# Activity coefficients from ion-current ratios: the Belton–Fruehan integration for binary and ternary liquids

## Statement

A liquid mixture of elements $1,\dots,n$ evaporates in a Knudsen cell, and a mass spectrometer records an ion current $I_i$ for each element. Let $x_i$ be the mole fractions in the liquid and $\gamma_i$ the activity coefficients referred to the pure liquids at the same temperature $T$. Define, for $i\ge 2$,

$$L_i=\ln\frac{I_1x_i}{I_ix_1}. \tag{1}$$

**Binary liquid.** At fixed temperature,

$$\ln\gamma_1(x_1)=\int_{x_1=1}^{x_1}x_2\,dL_2 . \tag{2}$$

**Ternary liquid.** Along a composition path that starts at pure liquid 1,

$$\ln\gamma_1=\int_{\text{pure }1}\left(x_2\,dL_2+x_3\,dL_3\right). \tag{3}$$

**Partial molar enthalpy.** Let $\Delta\bar H_1$ be the partial molar enthalpy of element 1 in the mixture minus the molar enthalpy of pure liquid 1. With the slopes at fixed composition

$$B_i=\left(\frac{\partial\ln(I_1/I_i)}{\partial(1/T)}\right)_x , \tag{4}$$

one has

$$\Delta\bar H_1=R\int_{\text{pure }1}\left(x_2\,dB_2+x_3\,dB_3\right), \tag{5}$$

where $R$ is the gas constant. The binary case is obtained by dropping the terms with index 3.

No instrument constant, ionization cross section or vapour pressure of a pure element enters (2), (3) or (5).

## Premises and conventions

1. The cell holds one liquid phase at uniform temperature, in equilibrium with its vapour. The chemical potentials $\mu_i$ of the liquid are treated as functions of temperature and composition alone, so their pressure dependence is neglected.
2. The vapour is an ideal gas mixture. The current $I_i$ stems from vapour atoms of element $i$ alone.
3. Partial pressure and ion current are related by
$$p_i=\frac{k\,I_i\,T}{\sigma_i}. \tag{6}$$
The factor $k$ is common to all elements during one reading, and it may change from one reading to the next. The factor $\sigma_i$ combines ionization cross section, isotopic abundance and detector gain. At each temperature, the ratios $\sigma_1/\sigma_i$ are the same for all compositions.
4. The activity is $a_i=\gamma_ix_i=p_i/p_i^\circ$, where $p_i^\circ(T)$ is the vapour pressure of pure liquid $i$.
5. The path stays in the single-phase liquid region. All mole fractions on it are positive except at its start, pure liquid 1.
6. Along the path, including its start as a limit, the $\ln\gamma_i$ are finite and continuously differentiable in composition. For (5), the same holds for their derivatives with respect to $1/T$, and the order of differentiation may be exchanged.

The symbol $d$ denotes a change of composition along the path at fixed temperature.

## Proof

### Step 1: from ion currents to activity coefficients

Solving (6) for the current and inserting $p_i=\gamma_ix_ip_i^\circ$ gives

$$I_i=\frac{\sigma_i\,\gamma_i\,x_i\,p_i^\circ}{kT}.$$

In the ratio of two currents from the same reading, $k$ and $T$ cancel:

$$\frac{I_1x_i}{I_ix_1}=\frac{\sigma_1p_1^\circ}{\sigma_ip_i^\circ}\,\frac{\gamma_1}{\gamma_i}.$$

Taking the logarithm,

$$L_i=\ln\gamma_1-\ln\gamma_i+C_i(T),\qquad C_i(T)=\ln\frac{\sigma_1p_1^\circ}{\sigma_ip_i^\circ}. \tag{7}$$

By premise 3, $C_i$ does not depend on composition. Hence, at fixed temperature,

$$dL_i=d\ln\gamma_1-d\ln\gamma_i. \tag{8}$$

### Step 2: the Gibbs–Duhem equation for activity coefficients

At fixed temperature, and with the pressure dependence neglected, the Gibbs–Duhem equation reads $\sum_i x_i\,d\mu_i=0$. The chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln(\gamma_ix_i).$$

Therefore

$$\sum_i x_i\,d\ln\gamma_i+\sum_i x_i\,d\ln x_i=0.$$

The second sum equals $\sum_i dx_i$, which vanishes because the mole fractions add up to 1. What remains is

$$\sum_{i=1}^{n}x_i\,d\ln\gamma_i=0. \tag{9}$$

### Step 3: elimination of the other activity coefficients

Multiply (8) by $x_i$ and sum over $i\ge2$:

$$\sum_{i\ge2}x_i\,dL_i=(1-x_1)\,d\ln\gamma_1-\sum_{i\ge2}x_i\,d\ln\gamma_i .$$

By (9), the last sum equals $-x_1\,d\ln\gamma_1$. Thus

$$\sum_{i\ge2}x_i\,dL_i=(1-x_1)\,d\ln\gamma_1+x_1\,d\ln\gamma_1=d\ln\gamma_1. \tag{10}$$

### Step 4: integration from the pure liquid

At pure liquid 1, $p_1=p_1^\circ$ and $x_1=1$, so $\gamma_1=1$ and $\ln\gamma_1=0$. Integrating (10) from this point gives (2) for $n=2$ and (3) for $n=3$.

The currents $I_2$ and $I_3$ vanish at the start, but (7) shows that each $L_i$ has a finite limit there, since $\ln\gamma_i$ has one. The integrals are therefore proper. The logarithm $\ln(I_1/I_i)=L_i+\ln(x_1/x_i)$, by contrast, grows without bound as $x_i\to0$.

Equation (10) also shows that the integrand in (3) is the differential of a function of composition. Two admissible paths with the same end point therefore give the same $\ln\gamma_1$.

A binary regular solution checks sign and factor. Let $\ln\gamma_1=wx_2^2$ and $\ln\gamma_2=wx_1^2$ with constant $w$. Then

$$L_2-C_2=w(x_2^2-x_1^2)=w(2x_2-1),$$

so $dL_2=2w\,dx_2$. The integral (2) becomes $\int_0^{x_2}2wt\,dt=wx_2^2$, as required.

### Step 5: the partial molar enthalpy

The Gibbs–Helmholtz relation states that $\partial(\mu_i/T)/\partial(1/T)$ at fixed composition is the partial molar enthalpy. Apply it to

$$\frac{\mu_i-\mu_i^\circ}{T}=R\ln\gamma_i+R\ln x_i .$$

Since $x_i$ is held fixed,

$$\left(\frac{\partial\ln\gamma_i}{\partial(1/T)}\right)_x=\frac{\Delta\bar H_i}{R}. \tag{11}$$

At fixed composition, $\ln(I_1/I_i)$ and $L_i$ differ by a constant. Their slopes against $1/T$ are therefore equal, and (7) with (11) gives

$$B_i=\left(\frac{\partial L_i}{\partial(1/T)}\right)_x=\frac{\Delta\bar H_1-\Delta\bar H_i}{R}+\frac{dC_i}{d(1/T)}. \tag{12}$$

The last term depends on temperature alone, so it drops out of $dB_i$:

$$R\,dB_i=d\Delta\bar H_1-d\Delta\bar H_i .$$

Differentiating (9) with respect to $1/T$ at fixed composition and using (11) gives

$$\sum_i x_i\,d\Delta\bar H_i=0 .$$

These two relations have the form of (8) and (9), with $\Delta\bar H_i$ in place of $\ln\gamma_i$ and $R\,B_i$ in place of $L_i$. The algebra of step 3 then yields

$$d\Delta\bar H_1=R\sum_{i\ge2}x_i\,dB_i .$$

At pure liquid 1, $\Delta\bar H_1=0$. Integration from there gives (5) and completes the proof.

## Ternary path with a fixed ratio of elements 2 and 3

Put $s=1-x_1$ and hold $y=x_2/(x_2+x_3)$ constant, with $0<y<1$. Then $x_2=ys$ and $x_3=(1-y)s$. With the weighted mean

$$M=yL_2+(1-y)L_3, \tag{13}$$

the integrand of (3) becomes $ys\,dL_2+(1-y)s\,dL_3=s\,dM$. Up to an end point $s=S$,

$$\ln\gamma_1(S)=\int_0^S s\,\frac{dM}{ds}\,ds. \tag{14}$$

The ternary integration thus takes the binary form, with $M$ in place of $L_2$.

Suppose further that $M$ is a quadratic function of $s$ for $0\le s\le S$, so that $M=m_0+m_1s+m_2s^2$. The integral is

$$\int_0^S s(m_1+2m_2s)\,ds=\frac{m_1S^2}{2}+\frac{2m_2S^3}{3}.$$

The difference between the values of $M$ at $S$ and at $S/3$ is

$$M(S)-M(S/3)=\frac{2m_1S}{3}+\frac{8m_2S^2}{9}.$$

Multiplying this difference by $3S/4$ reproduces the integral. Hence

$$\ln\gamma_1(S)=\frac{3S}{4}\left[M(S)-M(S/3)\right]. \tag{15}$$

Under the quadratic premise, two alloys suffice, and the unknown constant $m_0$, which contains the instrument factors, cancels.

If $M$ is also linear in $1/T$ at each composition between two temperatures $T$ and $T'$, then so is $\ln\gamma_1$ by (14). Equation (11) then gives

$$\Delta\bar H_1=R\,\frac{\ln\gamma_1(T')-\ln\gamma_1(T)}{1/T'-1/T}. \tag{16}$$

## Numerical illustration: silver in liquid Ag–In–Sn

Let element 1 be Ag, element 2 In and element 3 Sn. The ion-current ratios below are invented readings for a model liquid, and the results belong to that model. The model liquid is assumed to be single-phase along the whole path, to have $M$ quadratic in $s$, and to have $M$ linear in $1/T$ between the two temperatures.

The path has $y$ = 0.5 and ends at $S$ = 0.6. The two alloys required by (15) are:

- alloy A, at $s=S/3$: $x_{\rm Ag}$ = 0.8, $x_{\rm In}$ = 0.1, $x_{\rm Sn}$ = 0.1;
- alloy B, at $s=S$: $x_{\rm Ag}$ = 0.4, $x_{\rm In}$ = 0.3, $x_{\rm Sn}$ = 0.3.

The readings, and the values of $M$ computed from (1) and (13), are:

| Temperature (K) | Alloy | $I_{\rm Ag}/I_{\rm In}$ | $I_{\rm Ag}/I_{\rm Sn}$ | $M$ |
|---|---|---|---|---|
| 1300 | A | 8.38 | 71.4 | 1.1176 |
| 1300 | B | 0.557 | 5.14 | 0.2382 |
| 1400 | A | 8.59 | 63.1 | 1.0682 |
| 1400 | B | 0.609 | 4.82 | 0.2507 |

For alloy B, equation (15) gives $\ln\gamma_{\rm Ag}$ = -0.3957 at 1300 K and -0.3679 at 1400 K.

At 1300 K the activity coefficient is therefore $\gamma_{\rm Ag}$ = 0.673, and the activity is $a_{\rm Ag}=x_{\rm Ag}\gamma_{\rm Ag}$ = 0.269. Silver in this model alloy has a lower activity than its mole fraction.

The step from (14) to (15) is illustrated by $\ln\gamma_{\rm Ag}$ along the path at 1300 K with $y$ = 0.5, computed from (14) for three quadratic functions $M(s)$ that all take the tabulated values at alloys A and B. Their coefficients $m_2=-2$, $0$ and $2$ are chosen for illustration. The curves separate along the path but meet at $S$ = 0.6, at the value given by (15).

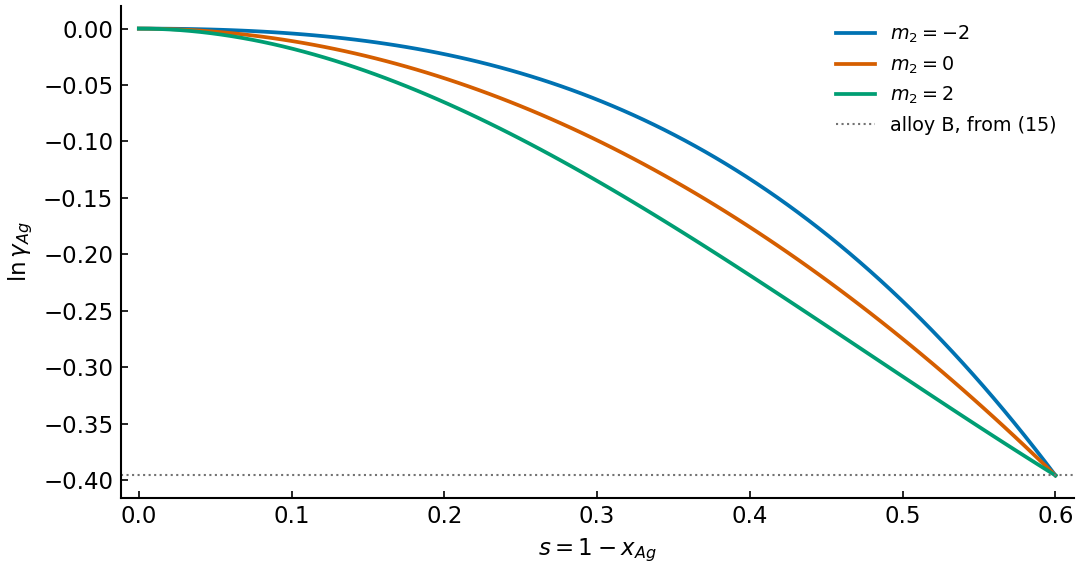

Equation (16) gives the partial molar enthalpy of silver in alloy B, relative to pure liquid silver, as $\Delta\bar H_{\rm Ag}$ = −4.2 kJ/mol. The negative sign means that dissolving a small amount of liquid silver in a large quantity of this model alloy, at fixed temperature and pressure, releases heat.